# Spinodal dewetting of an ultrathin resist film: wavelength and growth time

I take a liquid film of mean thickness $h_0$ on a flat solid support, with gas above it. The local thickness is $h(x,t)$. The coordinate $x$ runs along the ripple's wavevector, $z$ runs upward from the support, and nothing varies along $y$. Subscripts $x$, $z$ and $t$ on a field denote partial derivatives.

My premises are:

- The liquid is incompressible and Newtonian, with constant viscosity $\eta$ and surface tension $\gamma$.
- It does not slip on the support, and the gas exerts no shear stress on it.
- Inertia, gravity, evaporation and thermal noise are left out of the model.
- Slopes are small and the film is thin compared with the ripple's wavelength, so I keep leading order in both.
- The support and the gas interact across the film with the energy per area

$$\phi(h)=-\frac{A}{12\pi h^2},\qquad A>0 .$$

Here $A$ is the effective Hamaker constant of the whole stack of support, film and gas. In this sign convention a positive $A$ lowers the energy when the film thins. I need two derivatives:

$$\phi'(h)=\frac{A}{6\pi h^3},\qquad \phi''(h)=-\frac{A}{2\pi h^4}.$$

The second is negative at every thickness, and the instability will come from that sign.

## Problem 1. What pressure does an uneven film carry?

Find the excess pressure $P$ of the liquid over the gas for a given profile $h(x)$.

**Solution.** Per unit width along $y$, the part of the free energy that depends on the profile is

$$F[h]=\int\left[\gamma\sqrt{1+h_x^2}+\phi(h)\right]dx .$$

For small slopes the root is $1+h_x^2/2$, and the constant 1 drops out of any variation. I shift the surface by $\delta h(x)$, with $\delta h$ periodic or zero at the ends, and integrate by parts once:

$$\delta F=\int\left[\gamma h_x\,\delta h_x+\phi'(h)\,\delta h\right]dx=\int\left[-\gamma h_{xx}+\phi'(h)\right]\delta h\,dx .$$

The excess pressure does the work $P\,\delta h$ per area on the moving surface, and this work supplies $\delta F$. Since $\delta h$ is arbitrary,

$$P=-\gamma h_{xx}+\frac{A}{6\pi h^3}.$$

I read the signs before going on. At a crest $h_{xx}<0$, so surface tension raises the pressure there and pushes liquid out of the crest. The second term is larger where the film is thinner, so it pushes liquid out of the troughs. The two terms compete, and the wavelength decides between them.

## Problem 2. Which ripples lower the energy?

Impose $h=h_0+a\cos qx$ with $a\ll h_0$. Find the change in energy per area to order $a^2$, and the wavelength above which it is negative.

**Solution.** The ripple conserves volume because the cosine averages to zero over a wavelength. The same average removes the term linear in $a$. The two quadratic terms are

$$\frac{\gamma}{2}\left\langle h_x^2\right\rangle=\frac{\gamma}{2}\,a^2q^2\left\langle\sin^2 qx\right\rangle=\frac{\gamma q^2a^2}{4},$$

$$\frac{\phi''(h_0)}{2}\,a^2\left\langle\cos^2 qx\right\rangle=\frac{\phi''(h_0)\,a^2}{4}.$$

Their sum is the energy change per area:

$$\Delta f=\frac{a^2}{4}\left[\gamma q^2+\phi''(h_0)\right]=\frac{a^2}{4}\left[\gamma q^2-\frac{A}{2\pi h_0^4}\right].$$

It vanishes at the cutoff wavenumber $q_c$, where

$$q_c^2=\frac{A}{2\pi\gamma h_0^4},\qquad \lambda_c=\frac{2\pi}{q_c}=2\pi h_0^2\sqrt{\frac{2\pi\gamma}{A}} .$$

Ripples longer than $\lambda_c$ lower the energy, and shorter ones raise it. The gain per area at fixed $a$ is greatest as $q\to0$, so energy by itself selects no finite wavelength. I therefore need the flow.

## Problem 3. How fast does a pressure gradient move the liquid?

Find the volume flux $Q$ per unit width, the equation of motion for $h$, and the power lost to viscosity.

**Solution.** At leading order in thickness over wavelength, $P$ does not depend on $z$, and the Stokes equation reduces to

$$\eta\,u_{zz}=P_x,\qquad u(0)=0,\qquad u_z(h)=0 .$$

The first condition is no slip at the support. The second is zero shear stress at the free surface. Two integrations give

$$u(z)=\frac{P_x}{\eta}\left(\frac{z^2}{2}-hz\right).$$

The flux follows from one more:

$$Q=\int_0^h u\,dz=\frac{P_x}{\eta}\left(\frac{h^3}{6}-\frac{h^3}{2}\right)=-\frac{h^3}{3\eta}P_x .$$

Liquid is conserved, so $h_t=-Q_x$, and the equation of motion is

$$h_t=\frac{\partial}{\partial x}\left(\frac{h^3}{3\eta}\,P_x\right).$$

For the power lost per area I use $u_z=(P_x/\eta)(z-h)$:

$$D=\int_0^h\eta\,u_z^2\,dz=\frac{h^3}{3\eta}P_x^2=\frac{3\eta}{h^3}Q^2 .$$

I keep this last form for an independent check of the growth rate.

## Problem 4. At what rate does a ripple grow?

Insert $h=h_0+a(t)\cos qx$ into the equation of motion, keep terms linear in $a$, and find $s$ in $a(t)=a(0)\,e^{st}$. Confirm the result from the energy balance.

**Solution.** To first order in $a$ the pressure of Problem 1 is

$$P=\phi'(h_0)+\left[\gamma q^2+\phi''(h_0)\right]a\cos qx .$$

The gradient $P_x$ is already of first order, so the factor $h^3$ in front of it may be set to $h_0^3$. Differentiating the cosine twice gives $-q^2$, hence

$$s(q)=-\frac{h_0^3q^2}{3\eta}\left[\gamma q^2+\phi''(h_0)\right]
=\frac{h_0^3}{3\eta}\left[\frac{A\,q^2}{2\pi h_0^4}-\gamma q^4\right].$$

Now the second route. From $h_t=-Q_x$ the flux of the growing ripple is

$$Q=-\frac{s\,a}{q}\sin qx ,$$

where the integration constant is zero because there is no net flow. The mean dissipation per area is then

$$\langle D\rangle=\frac{3\eta}{h_0^3}\,\frac{s^2a^2}{2q^2}.$$

The energy of Problem 2 scales as $a^2$, so it changes at the rate $2s\,\Delta f$. Released energy equals dissipated energy:

$$-\frac{s\,a^2}{2}\left[\gamma q^2+\phi''(h_0)\right]=\frac{3\eta}{h_0^3}\,\frac{s^2a^2}{2q^2}.$$

Dividing by $s\,a^2/2$ for $s\neq0$ returns the same $s(q)$.

The formula also shows why very long ripples lose. As $q\to0$ the rate falls as $q^2$: the liquid has to travel farther, and the pressure gradient that drives it is weaker. Towards $q_c$ the rate falls to zero because the energy gain disappears. The fastest ripple lies between these limits.

## Problem 5. Which ripple grows fastest?

Find the wavenumber $q_m$ that maximises $s(q)$, the wavelength $\lambda_m$, and the growth time $\tau_m=1/s(q_m)$, in which the amplitude grows by a factor $e$.

**Solution.** With $q_c$ from Problem 2 the rate becomes

$$s(q)=\frac{\gamma h_0^3}{3\eta}\left(q_c^2q^2-q^4\right).$$

I complete the square in $q^2$:

$$s(q)=\frac{\gamma h_0^3}{3\eta}\left[\frac{q_c^4}{4}-\left(q^2-\frac{q_c^2}{2}\right)^2\right].$$

The squared term is never negative, so the largest rate over all $q$ occurs where it vanishes:

$$q_m^2=\frac{q_c^2}{2}=\frac{A}{4\pi\gamma h_0^4}.$$

The wavelength is

$$\boxed{\lambda_m=\frac{2\pi}{q_m}=4\pi h_0^2\sqrt{\frac{\pi\gamma}{A}}}$$

and equals $\sqrt2\,\lambda_c$. At the maximum the bracket is $q_c^4/4=q_m^4$, so

$$s(q_m)=\frac{\gamma h_0^3}{3\eta}\cdot\frac{A^2}{16\pi^2\gamma^2h_0^8}=\frac{A^2}{48\pi^2\eta\gamma h_0^5},$$

$$\boxed{\tau_m=\frac{48\pi^2\,\eta\,\gamma\,h_0^5}{A^2}}$$

Viscosity sets the time but does not enter the wavelength. At fixed $A$, $\gamma$ and $\eta$, halving the thickness divides the wavelength by 4 and the growth time by 32. At fixed thickness, $\gamma$ and $\eta$, halving $A$ multiplies the wavelength by $\sqrt2$ and the growth time by 4.

## Problem 6. A resist film on a fluorinated primer

A model of a PMMA film on a fluorinated primer is 15 nm thick and stays liquid during a bake of 60 s. Find its fastest wavelength and growth time. Then find how far a ripple grows during the bake, and the viscosity that keeps its amplitude from passing 1.5 nm.

**Solution.** The model needs three material parameters, and I assume all of them:

- effective Hamaker constant $A=$ 5 × 10⁻²⁰ J, representing support, primer, film and gas together;
- surface tension $\gamma=$ 0.03 N/m;
- viscosity at the bake temperature $\eta=$ 1000 Pa s.

The results below therefore belong to this model film.

**Wavelength.** The first boxed formula gives $\lambda_m=$ 3880 nm. The cutoff is $\lambda_c=$ 2740 nm, and shorter ripples decay. The product $q_mh_0$ is 0.0243, below 1/20, which agrees with the premise of a film thin compared with the wavelength.

**Growth time.** The second boxed formula gives $\tau_m=$ 4320 s. This is longer than the bake.

The plot below shows the growth rate $s$ against the wavelength $\lambda=2\pi/q$ for this film, with $h_0=$ 15 nm and the assumed $A$, $\gamma$ and $\eta$ held fixed. The rate is negative below $\lambda_c$, climbs steeply to its maximum $1/\tau_m$ at $\lambda_m$, and falls off more gently towards long wavelengths.

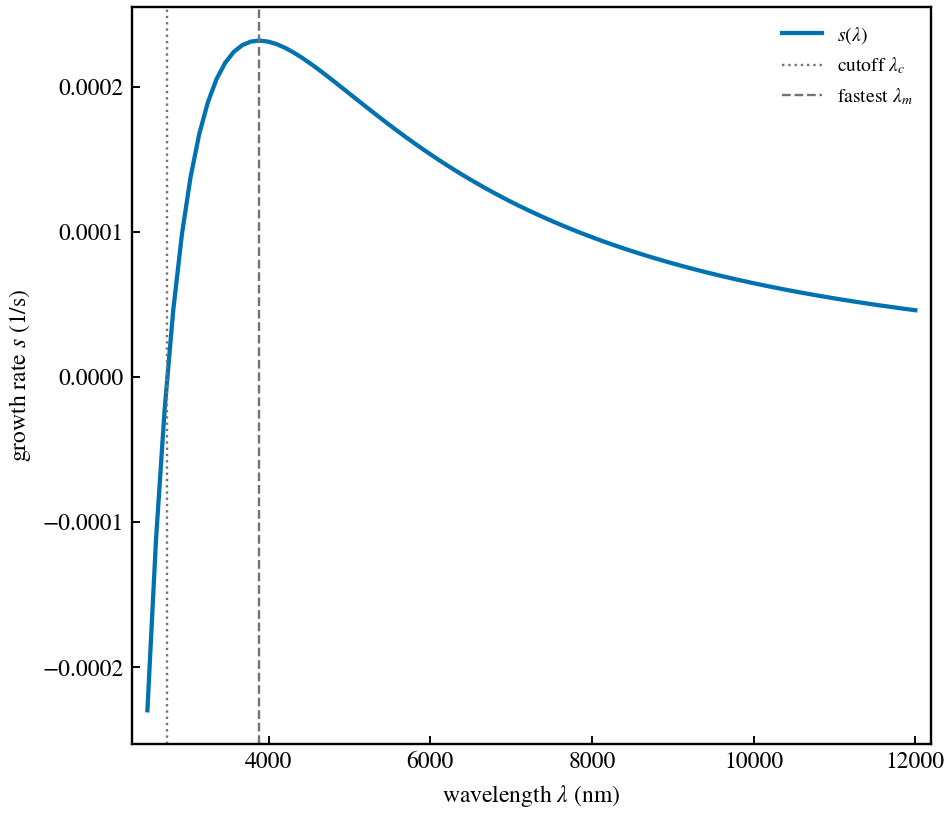

**Growth during the bake.** I assume an initial ripple of amplitude $a_i=$ 0.2 nm at the fastest wavelength. After the bake time $t_b$ its amplitude is

$$a(t_b)=a_i\,e^{t_b/\tau_m},$$

which comes to 0.2028 nm. To reach $a_f=$ 1.5 nm, a tenth of the film thickness, the ripple needs

$$t_f=\tau_m\ln\frac{a_f}{a_i},$$

or 8700 s at the assumed viscosity.

**Viscosity limit.** I set $t_f=t_b$ and solve for the viscosity:

$$\eta^*=\frac{A^2\,t_b}{48\pi^2\gamma h_0^5\,\ln(a_f/a_i)} .$$

For the model film $\eta^*=$ 6.90 Pa s. If $\eta>\eta^*$, the fastest ripple stays below $a_f$ throughout the bake. Any other single ripple with the same initial amplitude has a smaller $s$, so it stays below $a_f$ as well. The assumed viscosity lies above this limit.

**Change of thickness.** I keep $A$, $\gamma$ and $\eta$ fixed and repeat the calculation for a thinner and a thicker film:

| $h_0$ (nm) | $\lambda_m$ (nm) | $\tau_m$ (s) |
|---|---|---|
| 10 | 1730 | 568 |
| 15 | 3880 | 4320 |
| 30 | 1.55 × 10⁴ | 1.38 × 10⁵ |

From the middle row to the last the thickness doubles, so the wavelength grows by $2^2=4$ and the time by $2^5=32$. In all three rows the growth time exceeds the bake time.